**Problem.** Two levels, at energies 0 and $\Delta$, are coupled by $\lambda v+\mu w$. Find the mixed derivative $\partial^2E/\partial\lambda\,\partial\mu$ of the lower level at $\lambda=\mu=0$ for $\Delta=0.5$. How large may the held parameter be if the error must stay below 10%?

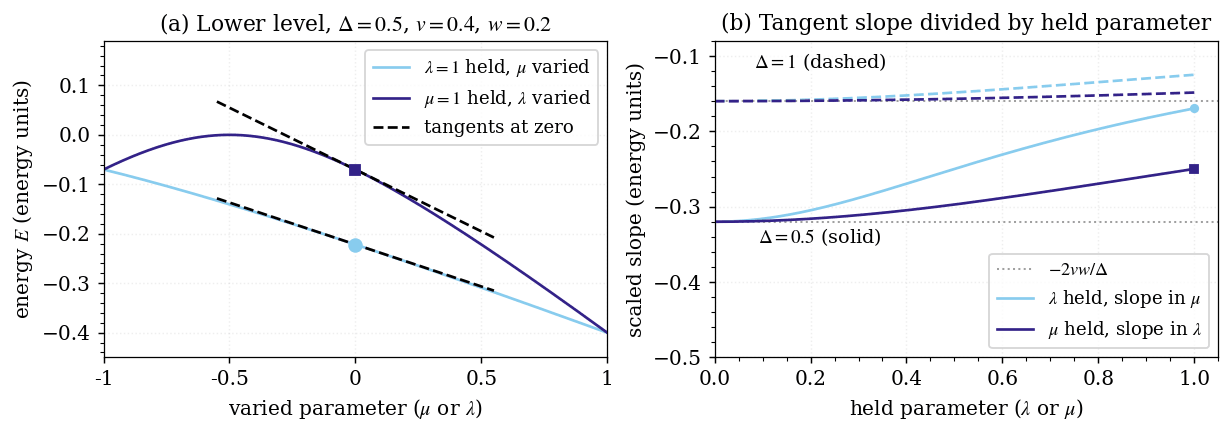

**1. Take slopes.** In (a), the upper tangent falls from about 0.07 to −0.21 over a width of 1.1:

$$\frac{-0.21-0.07}{1.1}\approx-0.25$$

The lower one gives about −0.17. Both held parameters are 1, so dividing by them changes nothing. The order of differentiation cannot matter at zero, so a finite held parameter has spoiled at least one slope. Agreement would not prove accuracy: $v=w$ always gives it.

**2. Shrink the held parameter.** In (b), follow the solid curves from their markers to the left edge. Their common height, −0.32, is the answer; check it against $-2vw/\Delta$. Step 1 missed it by 0.07 and 0.15.

**3. Choose the setting.** Mark the level 10% closer to zero than that height. The light curve reaches it near $\lambda=0.3$, the dark one near $\mu=0.6$. The held couplings are equal:

$$0.3\times0.4=0.6\times0.2=0.12$$

So hold the parameter with the weaker coupling: it tolerates a larger value.

**4. Change the gap.** Repeat step 3 on the dashed light curve. Doubling $\Delta$ halves the derivative and doubles the allowed $\lambda$: the error depends on held coupling divided by gap.